# How far does oxidation lag when oxygen is switched on over an existing oxide?

**Question.** A silicon wafer carries 100 nm of thermal oxide and sits in N₂ at 700 °C. At some instant the ambient is switched to O₂. The linear-parabolic growth law gives the oxidant flux through the film its steady value from the first moment, yet the oxide contains no oxidant at the switch, and the molecules have to diffuse to the silicon first. If I plot the total amount of oxidant consumed at the interface against time, by how much is the late straight line shifted? And how does this shift compare with the time offset $\tau$ that the growth law already contains for the initial oxide?

---

**Answer.** With $x_i$ the oxide thickness, $D$ the oxidant diffusivity, $k_s$ the interface rate constant and $\mathrm{Bi}=k_sx_i/D$, the line is shifted to later times by

$$t_L=\frac{x_i^2}{6D}\,\frac{3+\mathrm{Bi}}{1+\mathrm{Bi}} .$$

The ratio $t_L/\tau$ stays below $C^*/(3N_1)$, where $C^*$ is the oxidant concentration at the outer oxide surface and $N_1$ the number of oxidant molecules consumed per unit volume of oxide formed. When $\mathrm{Bi}$ is small, the ratio is smaller still by a factor proportional to $\mathrm{Bi}$. The derivation follows.

## Premises and conventions

The coordinate $z$ runs from the outer oxide surface, $z=0$, to the silicon interface, $z=x_i$. Fluxes are positive towards the silicon.

1. Oxidant moves through the oxide by Fickian diffusion with constant $D$ and does not react inside it.
2. At the switch, $t=0$, the oxide contains no oxidant.
3. For $t>0$ the concentration at the outer surface has the constant value $C^*$. The gas exchange is thus taken as instantaneous, with no transport resistance in the gas.
4. The interface consumes oxidant by a first-order reaction with constant $k_s$.
5. The thickness is held at $x_i$ while the transient is calculated. The growth that this omits during a time $t_L$ is estimated below.

The concentration $C(z,t)$ therefore obeys

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial z^2},\qquad C(z,0)=0,\qquad C(0,t)=C^*,\qquad -D\frac{\partial C}{\partial z}\bigg|_{x_i}=k_sC(x_i,t).$$

The quantity to be found is the oxidant consumed per unit area of interface,

$$Q(t)=\int_0^t k_sC(x_i,t')\,dt' .$$

## Step 1: the steady state

In the steady state $C$ is linear in $z$. Write $C_s(z)=C^*-gz$. The interface condition requires $Dg=k_s(C^*-gx_i)$, so $g=k_sC^*/(D+k_sx_i)$, or

$$C_s(z)=C^*\left(1-\frac{\mathrm{Bi}}{1+\mathrm{Bi}}\,\frac{z}{x_i}\right).$$

At the interface this gives $C_s(x_i)=C^*/(1+\mathrm{Bi})$, and the steady flux is

$$F_s=\frac{k_sC^*}{1+\mathrm{Bi}} .$$

## Step 2: the deficit

Define the deficit $v(z,t)=C_s(z)-C(z,t)$. Both $C_s$ and $C$ satisfy the diffusion equation and the same boundary conditions, so by linearity

$$\frac{\partial v}{\partial t}=D\frac{\partial^2v}{\partial z^2},\qquad v(0,t)=0,\qquad D\frac{\partial v}{\partial z}\bigg|_{x_i}=-k_sv(x_i,t),\qquad v(z,0)=C_s(z).$$

The consumed amount becomes

$$Q(t)=F_st-k_s\int_0^t v(x_i,t')\,dt' .$$

The lag is thus contained in the time integral of the deficit at one point, the interface. This integral can be found without solving for $v$.

## Step 3: a moment that delivers the integral

Consider the first moment of the deficit,

$$M(t)=\int_0^{x_i}z\,v(z,t)\,dz .$$

For $t>0$ the solution is smooth up to both boundaries. Differentiate, insert the diffusion equation and integrate by parts twice:

$$\frac{dM}{dt}=D\int_0^{x_i}z\frac{\partial^2v}{\partial z^2}dz=D\left[z\frac{\partial v}{\partial z}-v\right]_0^{x_i}.$$

The lower limit contributes nothing, because $z=0$ and $v=0$ there. At the upper limit the interface condition replaces the derivative:

$$\frac{dM}{dt}=-k_sx_iv(x_i,t)-Dv(x_i,t)=-D(1+\mathrm{Bi})\,v(x_i,t).$$

The weight $z$ was chosen for this purpose: its second derivative vanishes, so no integral over the interior remains, and it vanishes at $z=0$, so the unknown gradient at the outer surface drops out.

The solution approaches its initial profile in the mean-square sense as $t\to0$, so $M$ is continuous there. Integration from $0$ to $t$ gives

$$\int_0^t v(x_i,t')\,dt'=\frac{M(0)-M(t)}{D(1+\mathrm{Bi})} .$$

Insert this in $Q$ and use $k_s/(1+\mathrm{Bi})=F_s/C^*$:

$$Q(t)=F_s\left[t-\frac{M(0)}{DC^*}+\frac{M(t)}{DC^*}\right].$$

This holds at every $t\ge0$ under the premises. If $M(t)$ tends to zero, $Q$ approaches a straight line of slope $F_s$ that cuts the time axis at $t_L=M(0)/(DC^*)$.

## Step 4: the moment dies out

To show that $M(t)\to0$, take $E(t)=\int_0^{x_i}v^2dz$. The diffusion equation and one integration by parts give

$$\frac{dE}{dt}=2D\left[v\frac{\partial v}{\partial z}\right]_0^{x_i}-2D\int_0^{x_i}\left(\frac{\partial v}{\partial z}\right)^2dz=-2k_sv(x_i,t)^2-2D\int_0^{x_i}\left(\frac{\partial v}{\partial z}\right)^2dz .$$

Since $v(0,t)=0$, the value $v(z,t)$ is the integral of $\partial v/\partial z$ from $0$ to $z$. The Cauchy–Schwarz inequality then yields

$$v(z,t)^2\le z\int_0^{x_i}\left(\frac{\partial v}{\partial z}\right)^2dz,\qquad\text{hence}\qquad E\le\frac{x_i^2}{2}\int_0^{x_i}\left(\frac{\partial v}{\partial z}\right)^2dz .$$

Dropping the non-positive interface term leaves $dE/dt\le-(4D/x_i^2)E$, so

$$E(t)\le E(0)\,e^{-4Dt/x_i^2}\le C^{*2}x_i\,e^{-4Dt/x_i^2},$$

where the last step uses $0<C_s\le C^*$. A second use of Cauchy–Schwarz bounds the moment:

$$|M(t)|\le\left(\int_0^{x_i}z^2dz\right)^{1/2}E(t)^{1/2}\le\frac{C^*x_i^2}{\sqrt3}\,e^{-2Dt/x_i^2}.$$

So $M$ decays at least exponentially. Expressed as a time, the distance between $Q$ and its late straight line obeys

$$\left|\frac{Q(t)}{F_s}-(t-t_L)\right|\le\frac{x_i^2}{\sqrt3\,D}\,e^{-2Dt/x_i^2}.$$

## Step 5: the lag

At $t=0$ the deficit is the whole steady profile. Therefore

$$t_L=\frac{1}{DC^*}\int_0^{x_i}z\,C_s(z)\,dz=\frac{x_i^2}{D}\left[\frac12-\frac{\mathrm{Bi}}{3(1+\mathrm{Bi})}\right].$$

Over the common denominator $6(1+\mathrm{Bi})$ the bracket has the numerator $3+3\,\mathrm{Bi}-2\,\mathrm{Bi}=3+\mathrm{Bi}$, so

$$\boxed{t_L=\frac{x_i^2}{6D}\,\frac{3+\mathrm{Bi}}{1+\mathrm{Bi}}}$$

Since $(3+\mathrm{Bi})/(1+\mathrm{Bi})=1+2/(1+\mathrm{Bi})$, the lag at fixed $x_i$ and $D$ falls steadily as $\mathrm{Bi}$ grows:

- For $\mathrm{Bi}\to0$ (slow reaction), $t_L\to x_i^2/(2D)$.
- For $\mathrm{Bi}\to\infty$ (fast reaction), $t_L\to x_i^2/(6D)$.

A slow reaction gives the longer lag because its steady profile holds more oxidant near the interface, where the weight $z$ is largest.

## A second route to the same lag

The Laplace transform $\tilde C(z,s)$ satisfies $D\,\partial^2\tilde C/\partial z^2=s\tilde C$, because $C$ starts from zero. With $p=x_i\sqrt{s/D}$ and $\zeta=z/x_i$, the solution that meets both boundary conditions is

$$\tilde C=\frac{C^*}{s}\,\frac{\cosh p(1-\zeta)+(\mathrm{Bi}/p)\sinh p(1-\zeta)}{\cosh p+(\mathrm{Bi}/p)\sinh p} .$$

The numerator equals 1 at the interface, so the transformed flux is $\tilde F=(k_sC^*/s)/[\cosh p+(\mathrm{Bi}/p)\sinh p]$. For small $p$ the denominator expands as

$$\cosh p+\frac{\mathrm{Bi}}{p}\sinh p=(1+\mathrm{Bi})+\frac{3+\mathrm{Bi}}{6}\,p^2+O(p^4).$$

Step 4 showed that the time integral of $F_s-F$ converges. By Abel's theorem for Laplace transforms it equals the limit of $F_s/s-\tilde F$ as $s\to0$:

$$\int_0^\infty(F_s-F)\,dt=k_sC^*\,\frac{x_i^2}{D}\,\frac{3+\mathrm{Bi}}{6(1+\mathrm{Bi})^2}=F_st_L .$$

This is the boxed result again.

## Where the flux is counted matters

The lag belongs to the silicon interface. The oxidant taken up at the outer surface, $Q_{\rm in}(t)$, also has to fill the film. Conservation of molecules gives $Q_{\rm in}(t)=Q(t)+\int_0^{x_i}C\,dz$. The stored amount tends to

$$S=\int_0^{x_i}C_s\,dz=\frac{C^*x_i}{2}\,\frac{2+\mathrm{Bi}}{1+\mathrm{Bi}},$$

because $|\int v\,dz|\le(x_iE)^{1/2}\to0$. The late line for the uptake is therefore $F_s(t+t_{\rm lead})$ with

$$t_{\rm lead}=\frac{S}{F_s}-t_L=\frac{x_i^2}{3D}\,\frac{3+3\,\mathrm{Bi}+\mathrm{Bi}^2}{\mathrm{Bi}(1+\mathrm{Bi})} .$$

This is positive: the uptake runs ahead of its steady line, while the consumption at the silicon runs behind.

## Comparison with $\tau$

The growth law assumes that the flux has its steady value at each thickness $x$:

$$N_1\frac{dx}{dt}=\frac{k_sC^*}{1+k_sx/D}.$$

Separate the variables and integrate from $x=x_i$ at $t=0$. After multiplication by $2D$ this becomes

$$x^2+Ax=B(t+\tau),\qquad A=\frac{2D}{k_s},\qquad B=\frac{2DC^*}{N_1},\qquad \tau=\frac{x_i^2+Ax_i}{B}.$$

Here $\tau$ is the time the same law would need to grow $x_i$ from bare silicon. With $A=2x_i/\mathrm{Bi}$,

$$\tau=\frac{N_1}{C^*}\,\frac{x_i^2}{2D}\,\frac{2+\mathrm{Bi}}{\mathrm{Bi}} .$$

To first order in $x-x_i$ the law reads $x-x_i=F_st/N_1$. The late line of the transient gives $x-x_i=F_s(t-t_L)/N_1$ instead. At this order the lag thus replaces $\tau$ by $\tau-t_L$, and the ratio of the two times measures the correction:

$$\frac{t_L}{\tau}=\frac{C^*}{N_1}\,\frac{\mathrm{Bi}(3+\mathrm{Bi})}{3(1+\mathrm{Bi})(2+\mathrm{Bi})}=\frac{C^*}{3N_1}\left[1-\frac{2}{(1+\mathrm{Bi})(2+\mathrm{Bi})}\right].$$

The second form follows from $(1+\mathrm{Bi})(2+\mathrm{Bi})=\mathrm{Bi}(3+\mathrm{Bi})+2$. The bracket rises from 0 to 1 as $\mathrm{Bi}$ goes from 0 to infinity. Hence

- $t_L/\tau<C^*/(3N_1)$ for every finite $\mathrm{Bi}$,
- $t_L/\tau\to C^*/(3N_1)$ for $\mathrm{Bi}\to\infty$,
- $t_L/\tau\simeq(C^*/N_1)\,\mathrm{Bi}/2$ for $\mathrm{Bi}\to0$.

The lag also costs some thickness relative to the steady line. The loss is

$$\delta=\frac{F_st_L}{N_1}=x_i\,\frac{C^*}{N_1}\,\frac{\mathrm{Bi}(3+\mathrm{Bi})}{6(1+\mathrm{Bi})^2} .$$

The last fraction has an upper bound, since

$$\frac{3}{16}-\frac{\mathrm{Bi}(3+\mathrm{Bi})}{6(1+\mathrm{Bi})^2}=\frac13\left(\frac{\mathrm{Bi}-3}{4(1+\mathrm{Bi})}\right)^2\ge0 .$$

So $\delta\le\frac{3}{16}x_iC^*/N_1$, with equality at $\mathrm{Bi}=3$. The same $\delta$ is the thickness that the steady flux $F_s$ would add during a time $t_L$. It measures the growth set aside by premise 5.

## Numerical illustration: N₂ to O₂ at 700 °C over 100 nm of oxide

Take a model oxide with these assumed parameters at the furnace temperature:

| Quantity | Assumed value |
|---|---|
| $D$ | 2 × 10⁻¹⁰ cm²/s |
| $k_s$ | 3 × 10⁻⁷ cm/s |
| $C^*$ | 5 × 10¹⁶ cm⁻³ |
| $N_1$ | 2.2 × 10²² cm⁻³ |

They give $\mathrm{Bi}=k_sx_i/D=$ 0.0150, and the lag is

$t_L=$ 0.248 s,

which is 0.990 of the slow-reaction limit $x_i^2/(2D)$. At $t=$ 2 s the bound of Step 4 places $Q/F_s$ within 9.68 × 10⁻⁵ s of the late line $t-t_L$.

Compared with the line $t$ for a flux that is steady from the first moment, the consumed amount $Q/F_s$ starts flat and then approaches the parallel late line $t-t_L$, which crosses zero at $t_L=$ 0.248 s. The figure shows all three against time for $x_i=$ 100 nm, $D=$ 2 × 10⁻¹⁰ cm²/s and $k_s=$ 3 × 10⁻⁷ cm/s, with the transient computed from the first four terms of its eigenfunction series.

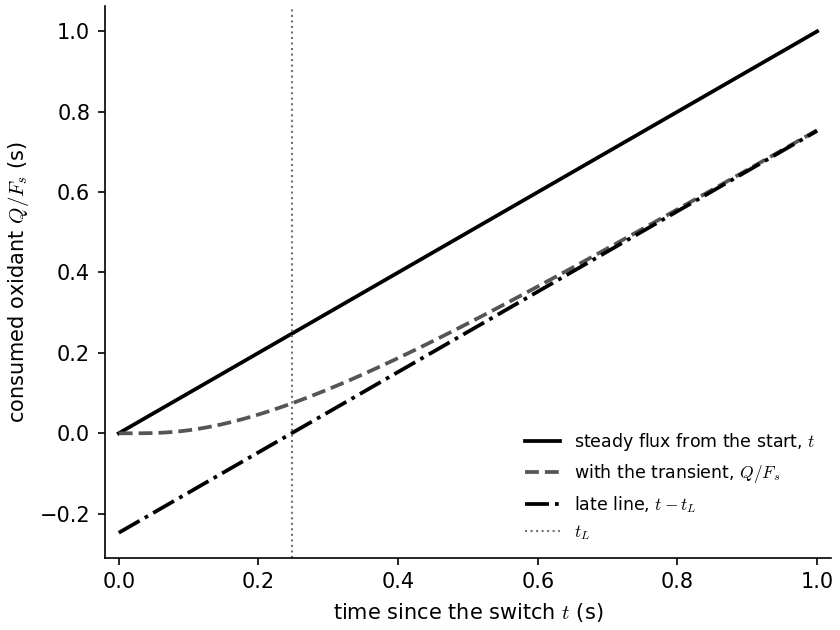

The offset for the initial oxide is $\tau=$ 1.48 × 10⁷ s, so $t_L/\tau=$ 1.68 × 10⁻⁸. For comparison, $C^*/N_1=$ 2.27 × 10⁻⁶; the ratio of times is 0.00737 of this value, as the small $\mathrm{Bi}$ requires. The thickness lost to the lag is $\delta=$ 1.66 × 10⁻⁶ nm. In this model, the switch therefore shifts the late consumption line by 0.248 s and changes the growth law's time offset by the fraction 1.68 × 10⁻⁸.